# Energy transfer at two wavelengths

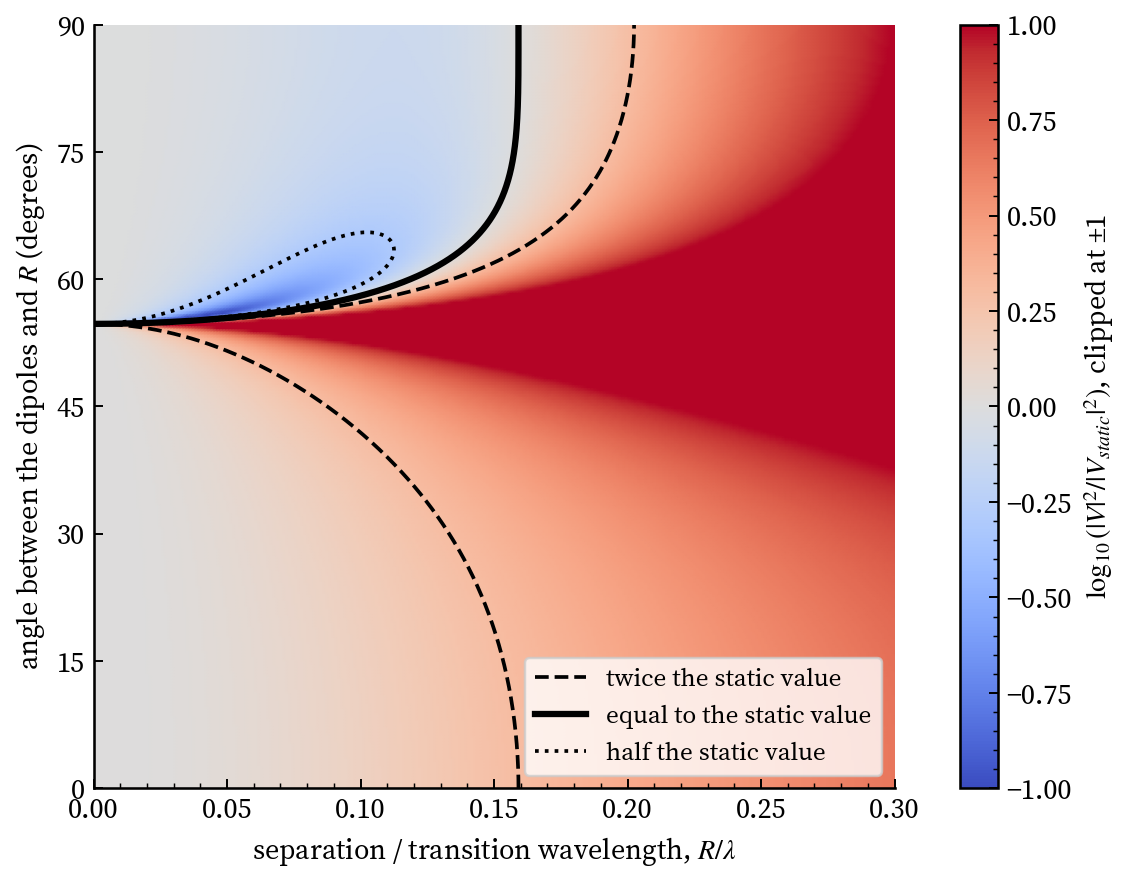

Two parallel point dipoles in vacuum exchange energy through one photon. The map compares their calculated squared coupling $|V|^2$ with the static law

$$|V_{static}|^2\propto\frac{\mu^4(1-3\cos^2\theta)^2}{R^6},$$

where $\mu$ is each transition dipole, $R$ the separation and $\theta$ the angle on the vertical axis.

**Exercise**

1. For $\lambda=600$ nm, at what nonzero separation does a side-by-side pair ($\theta=90^\circ$) have exactly its static $|V|^2$?
2. At that separation, how many times larger is $|V|^2$ for a collinear pair ($\theta=0^\circ$)?
3. Now $\lambda=900$ nm, with $\mu$ unchanged. Where do both conditions recur, and how has each $|V|^2$ changed?

**Solution**

1. The solid line meets the top edge at $R/\lambda\approx0.16$, so $R\approx0.16\times600\approx96$ nm.

2. Directly below, the dashed line meets the bottom edge: the collinear pair has twice its static value. The static law already favours it by $(-2)^2/1^2=4$, so the ratio is $4\times2=8$.

3. Retardation enters only through $R/\lambda$. The same point on the axis now means $R\approx144$ nm, and both map factors are unchanged. Only the static part changes, by $(600/900)^6\approx0.088$. Each $|V|^2$ falls about elevenfold: the $R^{-6}$ scaling survives retardation when $R$ and $\lambda$ are stretched together.